# How does the work function of Na on Cu(100) respond to density, polarizability and dipole moment?

I model the Na layer as a square array of identical point dipoles normal to the surface, positive end outward. The assumed moment of an isolated adatom is $p_0$ = 5 D, and its assumed polarizability volume is $a$ = 25 Å³. Clean Cu(100) has the work function 4.73 eV (compiled value, Patra 2017). Starting from $N$ = 2 × 10¹⁴ cm⁻², I change one thing at a time:

1. $N$ rises to 3 × 10¹⁴ cm⁻².
2. $a$ rises to an assumed 35 Å³.
3. $p_0$ rises to an assumed 6 D.

Finally, 4. what does the same density step do in a denser layer, from 6 × 10¹⁴ to 7 × 10¹⁴ cm⁻²?

---

## Answer

**The model.** Let $p$ be the full moment per adatom, including the metal's screening charge, so no separate image dipoles are added. The array stays square, and $p_0$ and $a$ do not depend on $N$. At in-plane distance $r$, a dipole produces the normal field $-p/(4\pi\varepsilon_0 r^3)$. Summing over all neighbours gives

$$E=-\frac{p\,S N^{3/2}}{4\pi\varepsilon_0},\qquad S=\sum_{(i,j)\neq(0,0)}\frac{1}{(i^2+j^2)^{3/2}},$$

with $S$ = 9.034. Inserting this field into $p=p_0+4\pi\varepsilon_0 aE$ gives

$$p=\frac{p_0}{1+x},\qquad x=S\,aN^{3/2}.$$

The dipole sheet raises the electrostatic potential outside by $Np/\varepsilon_0$, so with $e>0$

$$\phi=\phi_0-\Delta,\qquad \Delta=\frac{eNp_0}{\varepsilon_0(1+x)}.$$

**Reasoning first.** The logarithmic sensitivities are

$$\frac{\partial\ln\Delta}{\partial\ln N}=\frac{2-x}{2(1+x)},\qquad \frac{\partial\ln\Delta}{\partial\ln a}=-\frac{x}{1+x},\qquad \frac{\partial\ln\Delta}{\partial\ln p_0}=1.$$

1. **More adatoms.** Here $x$ goes from 0.639 to 1.17, staying below 2. The added dipoles outweigh the depolarization, so $\phi$ falls. The sensitivity lies between 0 and 1, so $\Delta$ grows less than in proportion to $N$.
2. **Larger $a$.** Each adatom responds more strongly to the opposing field. Its moment shrinks and $\phi$ rises, but $\Delta$ shrinks by a smaller factor than $a$ grows.
3. **Larger $p_0$.** $\Delta$ grows in exact proportion, so $\phi$ falls.
4. **The denser layer.** Now $x$ goes from 3.32 to 4.18, above 2, so depolarization wins and $\phi$ rises. The sensitivity lies between $-1/2$ and 0, so $\Delta$ falls by a smaller factor than $\sqrt N$ grows.

**Now the calculation.** The formula for $\phi$ gives these model values:

| Change | $\phi$ before (eV) | $\phi$ after (eV) | Difference (eV) |
|---|---:|---:|---:|
| 1. $N$ up | 2.431 | 2.130 | -0.301 |
| 2. $a$ up | 2.431 | 2.741 | 0.310 |
| 3. $p_0$ up | 2.431 | 1.971 | -0.460 |
| 4. $N$ up, dense layer | 2.113 | 2.186 | 0.073 |

**Where the sign turns.** The density sensitivity changes from positive to negative at $x=2$, so $\phi$ has its minimum at

$$N_*=\left(\frac{2}{Sa}\right)^{2/3},\qquad \phi_{\min}=\phi_0-\frac{eN_*p_0}{3\varepsilon_0}.$$

With the original $a$ and $p_0$, this is 4.28 × 10¹⁴ cm⁻² and 2.042 eV. Raising $a$ to 35 Å³ moves the minimum down to 3.42 × 10¹⁴ cm⁻². Raising $p_0$ deepens the minimum without moving it.

The plot below shows the model's $\phi$ against $N$ for the original parameters ($a$ = 25 Å³, $p_0$ = 5 D), and with either $a$ raised to 35 Å³ or $p_0$ raised to 6 D while the other stays fixed. Each curve falls to its minimum at the marked $N_*$ and then rises more gently. The larger $a$ makes the minimum shallower and shifts it to lower density, while the larger $p_0$ only deepens it.

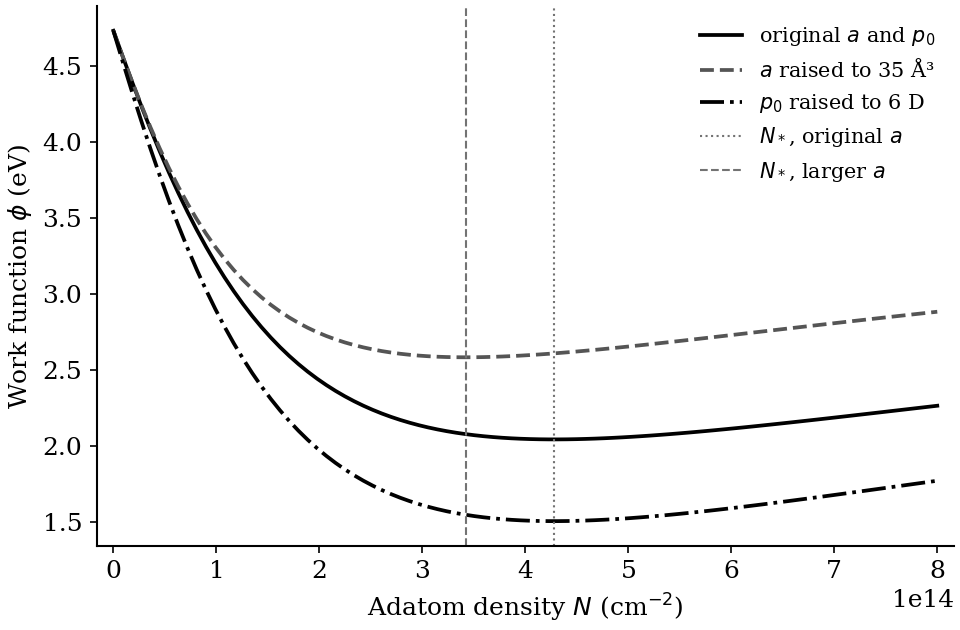

